## Shared scatter and the effective number of critical joints

A package fails when its first solder joint fails. Joint $i$, at distance $L_i$ from the neutral point, has the Weibull survival probability $\exp[-(t/H_i)^b]$, with one shape $b$ for all joints and life scale $H_i=H_c(L_i/L_c)^{-q}$. The subscript $c$ denotes a corner joint. Define the weights

$$w_i=\left(\frac{H_c}{H_i}\right)^b=\left(\frac{L_i}{L_c}\right)^{qb},\qquad n_e=\sum_i w_i .$$

### Where independence enters

If the joint lives are independent, the survival probability of the array is the product of the joint survival probabilities:

$$R(t)=\prod_i e^{-(t/H_i)^b}=\exp\left[-n_e\left(\frac{t}{H_c}\right)^b\right].$$

The array is therefore Weibull with shape $b$ and scale $H_cn_e^{-1/b}$. Independence is used in the first equality, where it turns a joint probability into a product. It is now dropped, while the life distribution of each single joint is kept.

### A model with shared scatter

Let all joints of one package share a random hazard multiplier $Z>0$, which varies from package to package. Given $Z$, the joints are independent, with survival probability $\exp[-Z(t/H_i)^{b/\alpha}]$ and $0<\alpha\le1$. Take for $Z$ the positive stable law, defined by

$$\left\langle e^{-\lambda Z}\right\rangle=e^{-\lambda^\alpha},\qquad \lambda\ge0 .$$

Averaging over $Z$ with $\lambda=(t/H_i)^{b/\alpha}$ returns $\exp[-(t/H_i)^b]$ for a single joint, as required. For the whole array, $\lambda$ is the sum of these terms, so that

$$R(t)=\exp\left[-n_e(\alpha)\left(\frac{t}{H_c}\right)^b\right],\qquad n_e(\alpha)=\left(\sum_i w_i^{1/\alpha}\right)^{\alpha}.$$

The array keeps the shape $b$, and $n_e(1)=n_e$.

The parameter $\alpha$ follows from the correlation $\rho$ between the logarithmic lives of two joints. Given $Z$, the quantity $E_i=Z(t_i/H_i)^{b/\alpha}$ formed with the life $t_i$ is exponentially distributed with unit mean, whatever the value of $Z$. Hence

$$\ln t_i=\ln H_i+\frac{\alpha}{b}\left(\ln E_i-\ln Z\right),$$

with $E_i$ independent of $Z$ and of the other $E_j$. Since $\ln E_i$ has variance $\pi^2/6$, the private part of the variance of $\ln t_i$ is $\alpha^2\pi^2/(6b^2)$. The total is the Weibull value $\pi^2/(6b^2)$. The shared fraction is the correlation:

$$\rho=1-\alpha^2,\qquad \alpha=\sqrt{1-\rho}=1-\frac{\rho}{2}+O(\rho^2).$$

### The first correction

Differentiate $\ln n_e(\alpha)=\alpha\ln\sum_i w_i^{1/\alpha}$ at $\alpha=1$:

$$\left.\frac{d\ln n_e}{d\alpha}\right|_{1}=\ln n_e-\frac{1}{n_e}\sum_i w_i\ln w_i=-\sum_i p_i\ln p_i\equiv S,\qquad p_i=\frac{w_i}{n_e}.$$

A joint at the neutral point has $w_i=0$ and contributes nothing. In the independent model the hazards of the joints stand in the fixed ratio of the $w_i$, so $p_i$ is the probability that joint $i$ fails first. Thus $S$ is the entropy of the first-failure location. To first order in $\rho$,

$$\boxed{\ln n_e(\rho)=\ln n_e-\frac{\rho S}{2},\qquad \frac{H_{\rm array}(\rho)}{H_{\rm array}(0)}=1+\frac{\rho S}{2b}}$$

Because several joints have nonzero $p_i$, $S>0$: at fixed single-joint statistics, a small positive correlation lengthens the array life.

For a full square array of half-width $M$ pitches, place a joint $u$ and $v$ pitches inward from a corner along the two edges. As $M\to\infty$ at fixed $s=qb/(2M)$, its weight tends to $e^{-s(u+v)}$. Summing the geometric series at four corners gives

$$n_e\to\frac{4}{(1-e^{-s})^2},\qquad S\to\ln\frac{4}{(1-e^{-s})^2}+\frac{2s}{e^s-1}.$$

The last term is the mean of $s(u+v)$. For $s\to\infty$ these become $n_e\to4$ and $S\to\ln4$, the entropy of four equally likely corners.

### Size in a full ball grid array

Consider a full 15 by 15 array, so $M=7$, with shape $b=8$. The life exponent $q=2$ and the correlation $\rho=0.2$ are assumed, so the numbers below belong to this model.

| Quantity | Sum over all joints | Large-$M$ formula |
|---|---:|---:|
| $n_e$, independent joints | 8.56 | 8.62 |
| $S$ | 3.20 | 3.22 |

With the summed $S$, the first correction lowers $\ln n_e$ by 0.320; the full expression $n_e(\alpha)$ lowers it by 0.328. The effective number of joints falls from 8.56 to 6.17 in the full expression.

The array life scale rises by 4.00 % in first order and by 4.18 % in full. The relative change in life is smaller than the change in $\ln n_e$ because the exponent $1/b$ divides the latter by the Weibull shape.

The first-order life ratio $1+\rho S/(2b)$ is compared with the full expression as $\rho$ varies, for the 15 by 15 array with $b=8$ and $q=2$ held fixed. The two nearly coincide at small $\rho$, including the assumed $\rho=0.2$. At stronger correlation the full curve bends upward, so the first correction underestimates the gain in life.

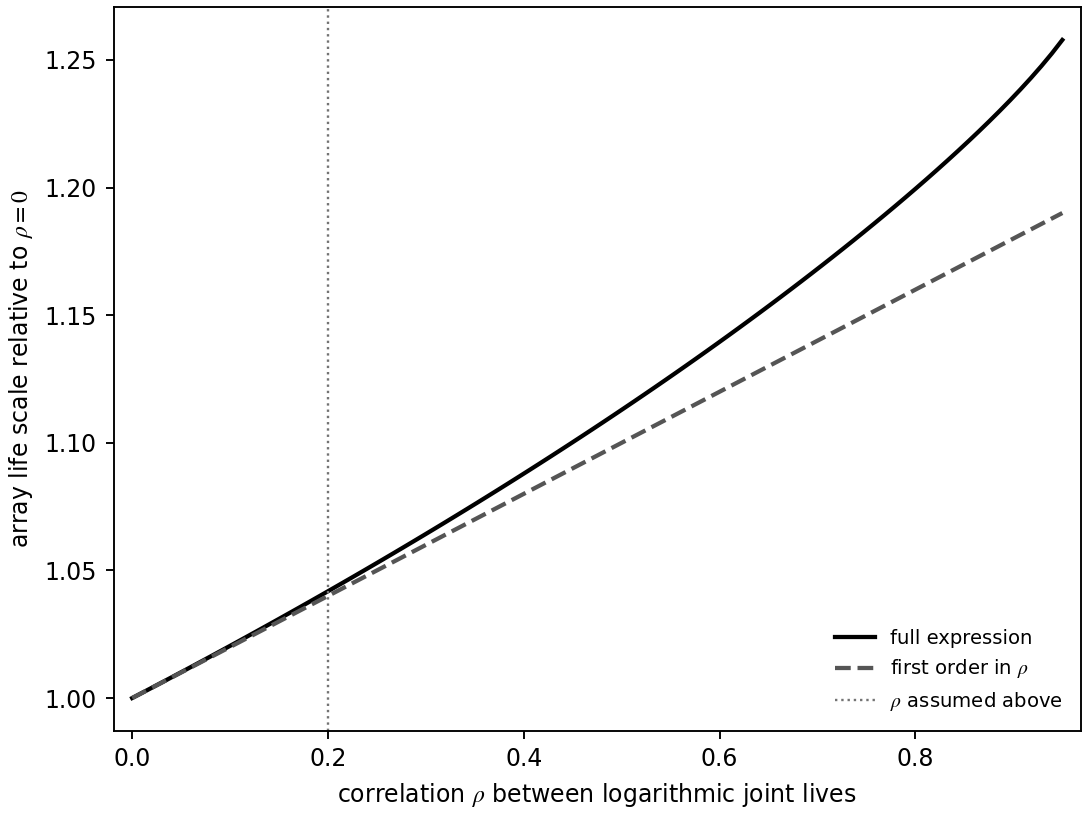

